Registry-dependent interlayer energy in the first-harmonic limit

The energy of two stacked honeycomb layers depends on their lateral offset, the registry. Starting from a pair potential, we derive the leading Fourier term of this energy, the 9:1 ratio of its two characteristic energy differences, the shear modulus C₄₄ that it implies, and its amplitude for a potential of Kolmogorov–Crespi form. The results are then evaluated for a model of twisted bilayer graphene.

1. Premises and conventions

Premise 1. Two identical, flat, rigid honeycomb layers lie parallel to the xy plane at a fixed distance d. Until section 8 they have the same orientation: the upper layer is a copy of the lower one, raised by d and shifted by an in-plane vector u.

Premise 2. The interlayer energy is a static sum over pairs with one atom in each layer, each pair counted once. The pair term V(ρ) is the same for all pairs and depends on their in-plane distance ρ, with d as a parameter. It is a smooth function in the plane, and it and its derivatives fall off at least as fast as ρ⁻³, so that the lattice sums and Fourier series below converge absolutely.

Premise 3 (first-harmonic limit). Of the Fourier components that depend on u, we keep those with the shortest wave vector and drop the rest.

Premise 4. The amplitude U₀ of these components, defined in (7), is positive.

With lattice constant a, the primitive vectors and the cell area are

  a₁ = a(√3/2, 1/2),  a₂ = a(√3/2, −1/2),  Ω = √3a²/2.  (1)

The lattice vectors are R = m a₁ + n a₂ with integer m and n. The lower layer has atoms at R and at R + τ, where τ = (a₁ + a₂)/3 = (a/√3, 0). Thus 3τ is a lattice vector.

We define

  G₁ = (2π/a)(1/√3, 1),  G₂ = (2π/a)(1/√3, −1),  G₃ = −G₁ − G₂.  (2)

For i, j = 1, 2 the product Gᵢ·aⱼ is 2π if i = j and zero otherwise, so G₁ and G₂ span the reciprocal lattice. The three vectors lie at 120° to one another and have the common length G = 4π/(√3a). A general reciprocal vector is Q = hG₁ + lG₂ with integer h and l, and Q² = G²(h² − hl + l²). The set of reciprocal vectors of one length is called a star. The first three stars have the lengths G, √3G and 2G, and each has six members.

Throughout, U(u) is the interlayer energy per unit area of the bilayer.

2. From the pair sum to a Fourier series

An atom of the upper layer at in-plane position s interacts with the lower atoms at the sites R with the energy

  Φ(s) = Σ_R V(|s − R|).

This function is even in s and has the periodicity of the lattice. The interaction of the same atom with the lower atoms at R + τ is Φ(s − τ). One cell of the upper layer holds two atoms, at s = u and s = u + τ. Adding their four contributions and dividing by the cell area gives

  U(u) = [2Φ(u) + Φ(u + τ) + Φ(u − τ)]/Ω.  (3)

We use the two-dimensional Fourier transform

  Ṽ(Q) = ∫ V(|s|) exp(−iQ·s) d²s = 2π ∫₀^∞ V(ρ) J₀(Qρ) ρ dρ.  (4)

The second form follows from the angular integration, which gives the Bessel function J₀. It shows that Ṽ is real and depends on Q through its length. Its dimension is energy times area.

The Fourier coefficient of the periodic function Φ is the integral of Φ(s) exp(−iQ·s) over one cell, divided by Ω. Since exp(iQ·R) = 1, the term R of the sum can be shifted into an integral of V(|s|) exp(−iQ·s) over the cell displaced by −R. The displaced cells tile the plane, so the coefficient is Ṽ(Q)/Ω. This is the Poisson summation formula:

  Φ(s) = (1/Ω) Σ_Q Ṽ(Q) exp(iQ·s).  (5)

Inserting (5) into (3) multiplies each term by 2 + exp(iQ·τ) + exp(−iQ·τ). The terms Q and −Q have equal coefficients, so the sines cancel:

  U(u) = Σ_Q E_Q cos(Q·u),  E_Q = [2 + 2cos(Q·τ)] Ṽ(Q)/Ω².  (6)

The bracket is the squared structure factor of the two-atom basis. With Q·τ = 2π(h + l)/3 it equals 4 when h + l is a multiple of 3, and 1 otherwise.

3. The first harmonic

The term Q = 0 gives the constant Ū = 4Ṽ(0)/Ω², which is the average of U over all registries. The first star consists of ±G₁, ±G₂ and ±G₃. For these vectors h + l is ±1 or ±2, so the bracket in (6) is 1. Combining each vector with its negative and applying Premise 3, we obtain

  U(u) = Ū + U₀F(u),  F(u) = cos(G₁·u) + cos(G₂·u) + cos(G₃·u),

  U₀ = 2Ṽ(G)/Ω² = 8Ṽ(G)/(3a⁴).  (7)

The lattice fixes the shape F. The pair potential enters the registry dependence through one number, its Fourier component at G = 4π/(√3a).

4. Stationary points and the 9:1 ratio

Introduce the phases φⱼ = Gⱼ·u. They obey φ₃ = −φ₁ − φ₂, and as u covers one cell, φ₁ and φ₂ each cover an interval of 2π. Then

  F = cos φ₁ + cos φ₂ + cos(φ₁ + φ₂).  (8)

Setting both partial derivatives to zero gives

  sin φ₁ = sin φ₂ = −sin(φ₁ + φ₂).

The first equality has two branches, modulo 2π. On the branch φ₂ = φ₁ the second equality becomes sin φ₁ (1 + 2cos φ₁) = 0, so φ₁ is 0, π or ±2π/3. On the branch φ₂ = π − φ₁ it becomes sin φ₁ = 0, which gives the points (0, π) and (π, 0). Each cell therefore has six stationary points, of three kinds.

AA: phases (0, 0), u = 0, F = 3. Every upper atom lies above a lower atom.

AB and BA: phases ±(2π/3, 2π/3), u = τ and u = 2τ, F = −3/2. One upper atom of each cell lies above a lower atom, and the other lies above the centre of a hexagon.

SP: phases (π, π), (0, π) and (π, 0), F = −1. The first of these is at u = 3τ/2, midway between AB and BA, and rotations by 120° carry it into the other two.

Their character follows from the matrix of second derivatives of (7). With α and β standing for x or y,

  H_αβ = −U₀ Σⱼ Gⱼα Gⱼβ cos φⱼ.  (9)

From the components in (2), the matrix Σⱼ Gⱼα Gⱼβ is 3G²/2 times the unit matrix. At AA all three cosines are 1, so H is −3U₀G²/2 times the unit matrix, and by Premise 4 this is a maximum. At AB and BA all three cosines are −1/2, so H is 3U₀G²/4 times the unit matrix, and these are minima. At u = 3τ/2 the cosines are −1, −1 and +1, so H is diagonal with H_xx = −U₀G²/2 and H_yy = 3U₀G²/2. The opposite signs make SP a saddle point.

Measured from the minimum, the energies of the maximum and of the saddle are

  Δ = U_AA − U_AB = (3 + 3/2)U₀ = 9U₀/2,

  Δ_s = U_SP − U_AB = (−1 + 3/2)U₀ = U₀/2.  (10)

The amplitude cancels from their ratio:

  (U_AA − U_AB) : (U_SP − U_AB) = 9 : 1.  (11)

Next we show that Δ_s is the barrier against sliding. For u along the x axis, φ₁ = φ₂ = φ with φ = G u_x/2, and F = 2cos φ + cos 2φ. Using cos 2φ = 2cos²φ − 1 gives F + 3/2 = (1 + 2cos φ)²/2, so

  U − U_AB = (Δ/9)(1 + 2cos φ)².  (12)

This line passes through AA, AB, SP and BA at φ = 0, 2π/3, π and 4π/3. Between AB and BA it rises to Δ/9 = Δ_s and no higher.

To exclude a lower path, apply the sum-to-product formulas to (8):

  F + 1 = 4 cos(φ₁/2) cos(φ₂/2) cos[(φ₁ + φ₂)/2].  (13)

In the cell −π < φ₁, φ₂ < π the first two cosines are positive. Hence U lies below U_SP precisely where |φ₁ + φ₂| > π. This region consists of two corner triangles, one containing AB and the other BA, and U = U_SP along their edges. Any path that leaves a minimum for another one must reach such an edge, so the least barrier is Δ_s. Each triangle has the area π²/2 in a cell of area 4π², so one quarter of all registries lie below the saddle energy.

5. The shear modulus

Write u = τ + w with a small displacement w. The gradient vanishes at AB, and the second derivatives are those found from (9). To second order in w,

  U = U_AB + k|w|²/2,  k = 3U₀G²/4.  (14)

The stiffness k is independent of the direction of w and is the same at BA.

Consider a stack of rigid layers with spacing d, in which adjacent layers interact through (7), more distant layers do not interact, and every interface is at a minimum. Displace each layer by w relative to the one below. The engineering shear strain is γ = |w|/d, and C₄₄ is defined by writing the elastic energy per volume as C₄₄γ²/2. For a bilayer we adopt the same definition, assigning the thickness d to its one interface.

The energy per volume is the energy per area of one interface divided by d, that is k|w|²/(2d) = k d γ²/2. Therefore C₄₄ = k d. Substituting U₀ = 2Δ/9 and G² = 16π²/(3a²) into (14) gives k = 8π²Δ/(9a²), and so

  C₄₄ = 8π² d Δ/(9a²) = 8π² d Δ_s/a².  (15)

Equations (11) and (15) hold for every pair term that meets Premises 1 to 4. At given a and d, any one of Δ, Δ_s and C₄₄ determines the other two.

6. The amplitude for a Kolmogorov–Crespi pair term

The Kolmogorov–Crespi form contains one overlap function g for each atom of a pair. Its argument is the distance of the partner from the line drawn through that atom along its layer normal. For flat parallel layers both distances equal ρ. With the full separation r = √(d² + ρ²), the pair term is

  V(ρ) = exp[−λ(r − z₀)] [c_iso + 2g(ρ)] − c_disp (z₀/r)⁶,

  g(ρ) = exp(−ρ²/δ²) [c₀ + c₂(ρ/δ)² + c₄(ρ/δ)⁴].  (16)

Here the five coefficients c are energies, z₀ is a reference distance, 1/λ is the decay length of the repulsion and δ is the lateral range of the overlap. The transform is linear, so we treat the overlap, isotropic and dispersion parts in turn.

Overlap part. The factor exp(−λr) depends on ρ and has to be transformed together with g. From ρ² = r² − d² it follows that

  r − d = ρ²/(2d) − (r − d)²/(2d).

This identity implies r − d ≤ ρ²/(2d), so its last term is at most ρ⁴/(8d³) in magnitude. The Gaussian in g confines ρ to a few δ.

Premise 5. We take λδ⁴/d³ ≪ 1 and, in the overlap part, replace r − d by ρ²/(2d).

The two Gaussian factors then merge into exp(−ρ²/b²), where

  1/b² = 1/δ² + λ/(2d).  (17)

For t > 0 the transform of exp(−tρ²) is a product of two one-dimensional Gaussian integrals. Each application of −∂/∂t to it brings down a factor ρ². With ξ = Q²/(4t), the three transforms needed are

  exp(−tρ²) → (π/t) exp(−ξ),
  ρ² exp(−tρ²) → (π/t²)(1 − ξ) exp(−ξ),
  ρ⁴ exp(−tρ²) → (π/t³)(2 − 4ξ + ξ²) exp(−ξ).  (18)

Set t = 1/b² and η = b²/δ², and include the factor 2 in front of g:

  Ṽ_ov(Q) = 2πb² exp[−λ(d − z₀)] exp(−ξ) P(ξ),  ξ = Q²b²/4,

  P(ξ) = c₀ + c₂η(1 − ξ) + c₄η²(2 − 4ξ + ξ²).  (19)

At the first star the overlap part is thus exp(−G²b²/4) times a polynomial of second degree in G². For λδ²/(2d) → 0 the width b tends to δ and η tends to 1, and the Gaussian becomes exp(−G²δ²/4). The factors multiplying c₂ and c₄ can be negative, so positive coefficients do not by themselves guarantee Premise 4.

Isotropic part. By the Sommerfeld identity, the transform of exp(−λr)/r at height d is 2π exp(−κd)/κ, with κ = √(λ² + Q²). Applying −∂/∂λ removes the factor 1/r. Since ∂κ/∂λ = λ/κ,

  Ṽ_iso(Q) = 2π c_iso λ (1 + κd) exp(λz₀ − κd)/κ³.  (20)

Dispersion part. Euler's integral for the gamma function gives r⁻⁶ = (1/2) ∫₀^∞ t² exp[−t(d² + ρ²)] dt. Transforming under the integral with the first line of (18) yields (π/2) ∫₀^∞ t exp[−td² − Q²/(4t)] dt. This is an integral representation of the modified Bessel function K₂, and it equals πQ²K₂(Qd)/(4d²). Hence

  Ṽ_disp(Q) = −π c_disp z₀⁶ Q² K₂(Qd)/(4d²).  (21)

Inserting the three parts into (7) gives the amplitude in terms of the parameters of the potential:

  U₀ = (2/Ω²)[Ṽ_ov(G) + Ṽ_iso(G) + Ṽ_disp(G)].  (22)

7. What the dropped stars contribute

The second star consists of ±(G₁ − G₂), ±(G₂ − G₃) and ±(G₃ − G₁). For these vectors h + l is a multiple of 3, so the bracket in (6) is 4. The star adds to U a sum of three cosines with the amplitude U_II = 8Ṽ(√3G)/Ω².

That sum of cosines is 3 at AA, 3 at AB and −1 at SP. The second star therefore leaves Δ unchanged and changes Δ_s by −4U_II. Its vectors have the squared length 3G² and its cosines are all 1 at AB, so the argument used for (9) shows that it changes k by −9G²U_II/2. With two stars, and with the energies taken at the same three registries,

  Δ/Δ_s = 9/(1 − 8U_II/U₀),  C₄₄ = [8π² d Δ/(9a²)] (1 − 6U_II/U₀).  (23)

For all dropped stars together, let Σ′ denote the sum over reciprocal vectors longer than G. A cosine varies by at most 2, so by (6) any energy difference changes by at most 2Σ′|E_Q|. The full energy has threefold symmetry about u = τ, so its stiffness there is isotropic and equals ∇²U/2. The stiffness therefore changes by at most Σ′Q²|E_Q|/2. Comparison with (10) and (14) gives sufficient conditions for Premise 3:

  Σ′|E_Q| ≪ U₀/4  and  Σ′Q²|E_Q| ≪ 3U₀G²/2.

For a given potential, all stars can also be included at once by evaluating (3) in real space. Because Φ is even and 3τ is a lattice vector, Φ(2τ) = Φ(τ) and Φ(5τ/2) = Φ(τ/2). Then

  ΩU_AA = 2Φ(0) + 2Φ(τ),
  ΩU_AB = Φ(0) + 3Φ(τ),
  ΩU_SP = 2Φ(3τ/2) + 2Φ(τ/2),
  2Ωk = ∇²Φ(0) + 3∇²Φ(τ).  (24)

These expressions use neither Premise 3 nor Premise 5.

8. A small twist

Start from AA stacking and rotate the upper layer by +θ/2 and the lower layer by −θ/2 about a vertical axis through an atom. Let X be the in-plane position and ẑ the unit normal.

In the aligned bilayer, the lattice wave Gⱼ has the phase Gⱼ·X in the lower layer and Gⱼ·(X − u) in the upper one. The registry phase φⱼ is the first minus the second. In the twisted bilayer each layer carries its own rotated copy of Gⱼ. On subtracting the two copies, the parts proportional to cos(θ/2) cancel, which leaves

  φⱼ = qⱼ·X,  qⱼ = −2 sin(θ/2) ẑ × Gⱼ.  (25)

The vectors qⱼ are the Gⱼ turned through a right angle and scaled by 2 sin(θ/2). The registry therefore repeats on a triangular moiré lattice with period and cell area

  L = a/[2 sin(θ/2)],  Ω_M = √3L²/2.  (26)

Premise 6 (local registry). The layers stay rigid, L ≫ a, and the energy per area at X is (7) evaluated with the local phases (25).

The map from X to (φ₁, φ₂) is linear, so one moiré cell samples every registry with equal weight. It contains one AA maximum, two minima and three saddles, and one quarter of its area lies below the saddle energy. Each cosine in F averages to zero over the cell, so the mean energy is Ū. Since U_AB = Ū − 3U₀/2, the mean excess over uniform AB stacking and the excess per moiré cell are

  Ū − U_AB = 3U₀/2 = Δ/3,  E_M = Ω_M Δ/3.  (27)

The excess per area is independent of θ, and the excess per cell grows as θ⁻² at small angles.

9. Numerical illustration: a model of twisted bilayer graphene

We take a twist of θ = 1°. All other parameters are assumed round values, and the results are those of the model they define:

  a = 2.5 Å, d = 3.4 Å, z₀ = 3.4 Å,
  λ = 3.6 Å⁻¹, δ = 0.8 Å,
  c₀ = 20 meV, c₂ = 12 meV, c₄ = 5 meV,
  c_iso = 3 meV, c_disp = 10 meV.

The lattice has Ω = 5.41 Å² and G = 2.90 Å⁻¹. The small parameter of Premise 5 is λδ⁴/d³ = 0.038. Equation (17) gives b = 0.691 Å and η = 0.747, and at the first star ξ = 1.01.

The polynomial P equals 17.1 meV at the first star, −0.78 meV at the second and −1.3 meV at the third. For these assumed coefficients the polynomial, as well as the Gaussian, thus suppresses the second and third stars.

Equations (19) to (21) give

  Ṽ_ov(G) = 18.8 meV Å²,
  Ṽ_iso(G) = 0.353 meV Å²,
  Ṽ_disp(G) = −0.219 meV Å².

Numerical integration of (4) for the overlap part, without Premise 5, gives 18.5 meV Å², within 2 percent of the closed form. The overlap part dominates the sum, and the sum is positive, as Premise 4 requires. From (22), (10) and (15),

  U₀ = 1.29 meV/Å²,
  Δ = 5.81 meV/Å² = 93.1 mJ/m²,
  Δ_s = 0.646 meV/Å²,
  C₄₄ = 4.45 GPa.

For comparison, the real-space expressions (24), summed with the full pair term (16) over |m|, |n| ≤ 6, give

  Δ = 5.77 meV/Å²,
  Δ_s = 0.68 meV/Å²,
  Δ/Δ_s = 8.5,
  C₄₄ = 4.46 GPa.

In this model the first-harmonic values of Δ and C₄₄ lie within 3 percent of the real-space sums, and that of Δ_s lies within a tenth.

Along the x axis the two minima, AB and BA, are separated by a barrier only one ninth as high as the AA maxima on either side. The curve shows this first-harmonic energy (12) from u = 0 to u = 3τ for the model with a = 2.5 Å and d = 3.4 Å, and the horizontal line marks Δ_s = 0.646 meV/Å². The points, which lie close to the curve, are the real-space sums (24) measured from their own AB value, taken from left to right at AA, AB, SP, BA and AA again.

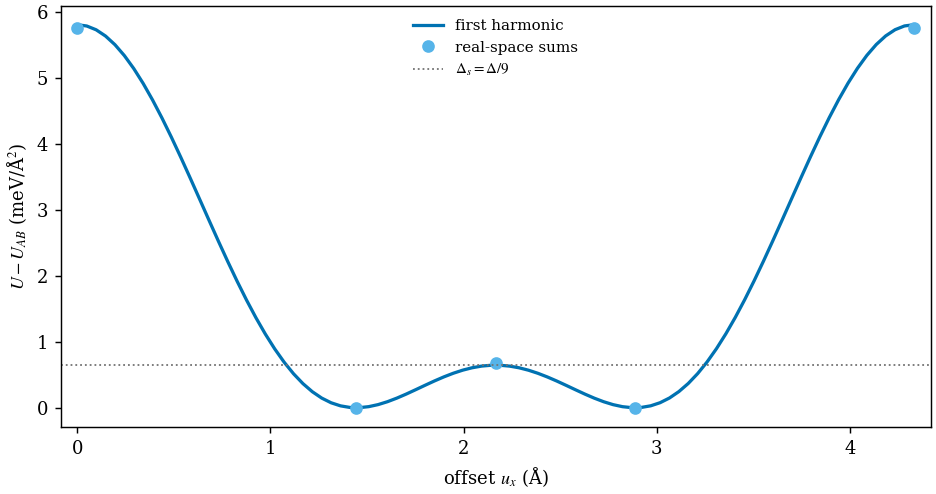

At the chosen twist, (26) gives the moiré period L = 14.3 nm and the cell area Ω_M = 178 nm². This area corresponds to 4Ω_M/Ω = 1.31 × 10⁴ atoms in the two layers together. Along the line from an AA point to a neighbouring AB point, the local energy falls by Δ over the distance L/√3 = 8.27 nm, following (12). It then passes over the barrier Δ/9 and reaches BA after the same distance again. By (27), the rigid twisted bilayer lies on average 1.94 meV/Å² above uniform AB stacking, which is 2.62 meV per atom, or E_M = 34.4 eV per moiré cell.